## Why does a pure wafer bowl show up as a wafer-by-die interaction?

I am splitting threshold-voltage maps into a die-to-die part, a within-die pattern shared by all dies, and a remainder that I call the wafer-by-die interaction. To test the procedure I fed it a synthetic map with nothing in it but a smooth bowl, $a r^2$, with $r$ the distance from the wafer centre. The dies are memory dies of 8 mm by 12 mm on a wafer of radius 150 mm, and the bowl rises by 20 mV from centre to edge.

I subtract each die's mean, then the average die pattern. The remainder isn't zero, although the map has no die-level source at all. Where does it come from, and what is its variance?

---

## Answer

The remainder is the local slope of the bowl. Each die sees a tilted plane, and the tilt differs from die to die, so neither a die mean nor a common pattern can absorb it. For dies of width $w$ and height $h$ that fill a wafer of radius $R$, its variance in the limit of small dies is

$$
\boxed{\sigma_{\rm int}^2=\frac{a^2R^2\,(w^2+h^2)}{12}}
$$

### Premises and conventions

1. The map is $T=a r^2$, with no noise and no other term.
2. The dies are the complete rectangles of a regular grid, with pitch $w$ along $x$ and $h$ along $y$, that lie inside the disk $r\le R$. Scribe lines have zero width.
3. All dies have the same orientation. Die $k$ has its centre at $(X_k,Y_k)$, and a site in it has the die coordinates $(u,v)$, with $|u|\le w/2$ and $|v|\le h/2$.
4. Sites cover each die uniformly. $\langle\cdot\rangle$ is the average over the sites of a die, and an overbar is the average over the $N$ dies, each with equal weight.
5. A variance is a mean square about the mean, with division by the number of values and not by that number minus one.

### Step 1: write the bowl in die coordinates

The site $(u,v)$ of die $k$ sits at $x=X_k+u$, $y=Y_k+v$ on the wafer. Hence

$$
T_k(u,v)=a\left[X_k^2+Y_k^2+2X_ku+2Y_kv+u^2+v^2\right].
$$

The first two terms depend on the die alone and the last two on the site alone. The cross terms $2X_ku+2Y_kv$ depend on both.

### Step 2: subtract the die means

Uniform coverage of a centred rectangle gives

$$
\langle u\rangle=\langle v\rangle=\langle uv\rangle=0,\qquad
\langle u^2\rangle=\frac1w\int_{-w/2}^{w/2}u^2\,du=\frac{w^2}{12},\qquad
\langle v^2\rangle=\frac{h^2}{12}.
$$

The mean of die $k$ is therefore

$$
M_k=a\left(X_k^2+Y_k^2\right)+\frac{a(w^2+h^2)}{12},
$$

and subtracting it leaves

$$
T_k-M_k=2a\,(X_ku+Y_kv)+a\left(u^2+v^2-\frac{w^2+h^2}{12}\right).
$$

### Step 3: subtract the common die pattern

The common pattern is the average of this remainder over the dies at fixed $(u,v)$:

$$
P(u,v)=2a\,(\bar X u+\bar Y v)+a\left(u^2+v^2-\frac{w^2+h^2}{12}\right).
$$

The small bowl inside each die is the same everywhere, so it goes into $P$ completely. What is left is

$$
E_k(u,v)=2a\left[(X_k-\bar X)\,u+(Y_k-\bar Y)\,v\right].
$$

This is the apparent interaction. It is a plane in each die, and its slope grows in proportion to the distance of the die from the mean die position.

### Step 4: take the variance

$E_k$ averages to zero over the sites of each die, so its variance is its mean square. Squaring and averaging over the sites, the cross term drops out because $\langle uv\rangle=0$:

$$
\langle E_k^2\rangle=4a^2\left[(X_k-\bar X)^2\frac{w^2}{12}+(Y_k-\bar Y)^2\frac{h^2}{12}\right].
$$

Now average over the dies. With $V_X=\overline{(X-\bar X)^2}$ and $V_Y=\overline{(Y-\bar Y)^2}$,

$$
\sigma_{\rm int}^2=\frac{a^2}{3}\left(V_X\,w^2+V_Y\,h^2\right).
$$

No small-die approximation has entered so far. This form holds for any set of complete dies, and it can be evaluated directly when the die list is known.

### Step 5: let small dies fill the wafer

It remains to find $V_X$ and $V_Y$. Let $U$ be the area covered by the $N$ dies, with size $|U|=Nwh$, and let $d=\sqrt{w^2+h^2}$ be the die diagonal, with $d<R$.

**The uncovered rim is thin.** A point of the disk outside $U$ lies in a grid cell that reaches beyond the disk. Two points of a cell are at most $d$ apart, so the uncovered point is within $d$ of the wafer edge. The uncovered area is thus at most

$$
\pi R^2-\pi(R-d)^2\le 2\pi Rd .
$$

Relative to the wafer area this is at most $2d/R$, which tends to zero with $d/R$.

**The second moment.** Averaging $x^2=(X_k+u)^2$ over all dies and sites gives

$$
\overline{X^2}+\frac{w^2}{12}=\frac{1}{|U|}\int_U x^2\,dA .
$$

Since $x^2\le R^2$, replacing $U$ by the full disk changes the integral by at most $2\pi R^3d$. The disk integral is

$$
\int_0^{2\pi}\!\!\int_0^R r^2\cos^2\theta\; r\,dr\,d\theta=\frac{\pi R^4}{4}.
$$

Dividing by $|U|=\pi R^2\,[1+O(d/R)]$ gives $\overline{X^2}=\frac{R^2}{4}\,[1+O(d/R)]$. The term $w^2/12$ is of order $d^2$ and is contained in this correction.

**The mean.** Likewise $\bar X=|U|^{-1}\int_U x\,dA$. The integral of $x$ over the full disk is zero by symmetry, so the rim alone contributes, and $\bar X=O(d)$. Its square is of order $d^2$.

Together, and with the same argument for $y$,

$$
V_X,\;V_Y=\frac{R^2}{4}\left[1+O(d/R)\right].
$$

Inserting this in the result of Step 4,

$$
\sigma_{\rm int}^2=\frac{a^2}{3}\cdot\frac{R^2}{4}\,(w^2+h^2)\left[1+O(d/R)\right]
=\frac{a^2R^2(w^2+h^2)}{12}\left[1+O(d/R)\right],
$$

which is the boxed formula to leading order in $d/R$.

### How it compares with the die-to-die part

The rim argument applies to the die means too. Within a die, $r^2$ differs from its value at the die centre by at most $Rd$, so for small dies the variance of $M_k$ tends to $a^2$ times the variance of $r^2$ over the disk. For a uniformly covered disk, $r^2$ is uniformly distributed between $0$ and $R^2$. To leading order in $d/R$,

$$
\sigma_{\rm die}^2\simeq\frac{a^2R^4}{12},\qquad
\frac{\sigma_{\rm int}}{\sigma_{\rm die}}\simeq\frac{\sqrt{w^2+h^2}}{R}.
$$

The bowl's leakage into the interaction, as a ratio of standard deviations, is the die diagonal over the wafer radius. The bowl height cancels.

### If each die has a finite grid of sites

Suppose a die is divided into $n_x$ by $n_y$ equal cells with one site at each cell centre. The site variances become

$$
\langle u^2\rangle=\frac{w^2}{12}\left(1-\frac1{n_x^2}\right),\qquad
\langle v^2\rangle=\frac{h^2}{12}\left(1-\frac1{n_y^2}\right),
$$

while $\langle u\rangle$, $\langle v\rangle$ and $\langle uv\rangle$ remain zero. The variance in Step 4 then holds with $w^2$ replaced by $w^2(1-1/n_x^2)$ and $h^2$ by $h^2(1-1/n_y^2)$. With one site per die both factors vanish, and so does the apparent interaction.

### How to remove it

Subtract the bowl **at the wafer coordinates of each site**, before the split:

$$
T_k(u,v)-a\left[(X_k+u)^2+(Y_k+v)^2\right].
$$

For the pure bowl this is zero everywhere. If the map also contains another component and $a$ is known, that component's interaction is recovered unchanged, because subtracting averages is a linear operation.

Subtracting the bowl at the die centre, $a(X_k^2+Y_k^2)$, doesn't help. That removes one constant per die, which the die mean would have removed anyway, and $E_k$ stays as it was.

For your synthetic map, $a$ can be read from the die means. By Step 2 they lie on a straight line when plotted against $X_k^2+Y_k^2$, and its slope is $a$.

### Numbers for your wafer

The centre-to-edge rise $\Delta V$ fixes the curvature, $a=\Delta V/R^2$. With a rise of 20 mV and a radius of 150 mm, $a$ is 8.89 × 10⁻⁴ mV/mm². For dies of 8 mm by 12 mm the leading-order formulas give

| Quantity | Value |
|---|---|
| Apparent interaction variance | 0.308 mV² |
| Apparent interaction standard deviation | 0.555 mV |
| Die-to-die standard deviation | 5.77 mV |
| Ratio of the two standard deviations | 0.0961 |

The sum over actual dies can also be done directly. With one die centred on the wafer centre, 667 complete dies fit, and $\bar X=\bar Y=0$ by symmetry. To see the tilt in a single die, take the tenth die above the central one, with its centre at $X=0$ and $Y$ equal to 120 mm. From its lower to its upper edge the interaction term changes by $2aYh$, which is 2.56 mV.

The interaction term $E_k$ is plotted across the height of four dies in the column $X=0$, for a die height of 12 mm, a wafer radius of 150 mm and a bowl rise of 20 mV. It is flat in the central die, steepens in proportion to the distance from the wafer centre, and tilts the opposite way below the centre. No common die pattern can match all four lines.

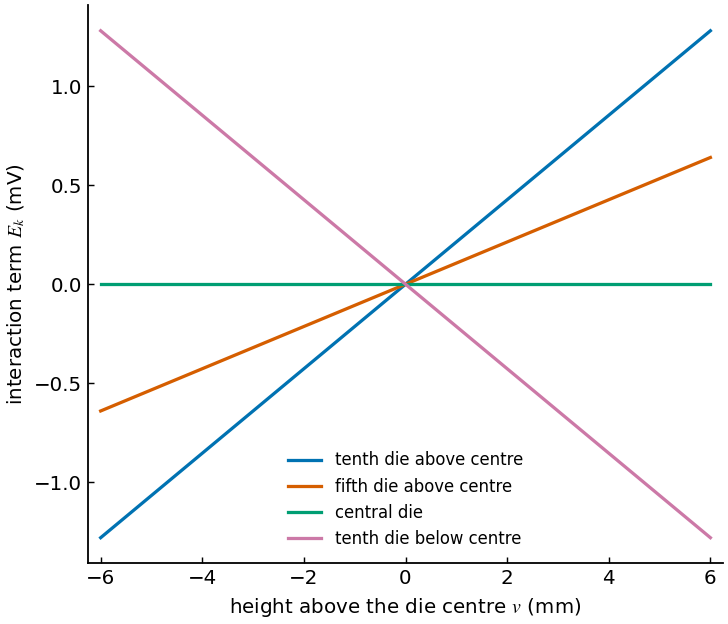

Over all complete dies, the formula of Step 4 gives a variance of 0.276 mV², which is 10.4 percent below the small-die value. The bowl thus produces an apparent wafer-by-die interaction with a standard deviation of 0.525 mV on this die grid, with no die-level source in the map.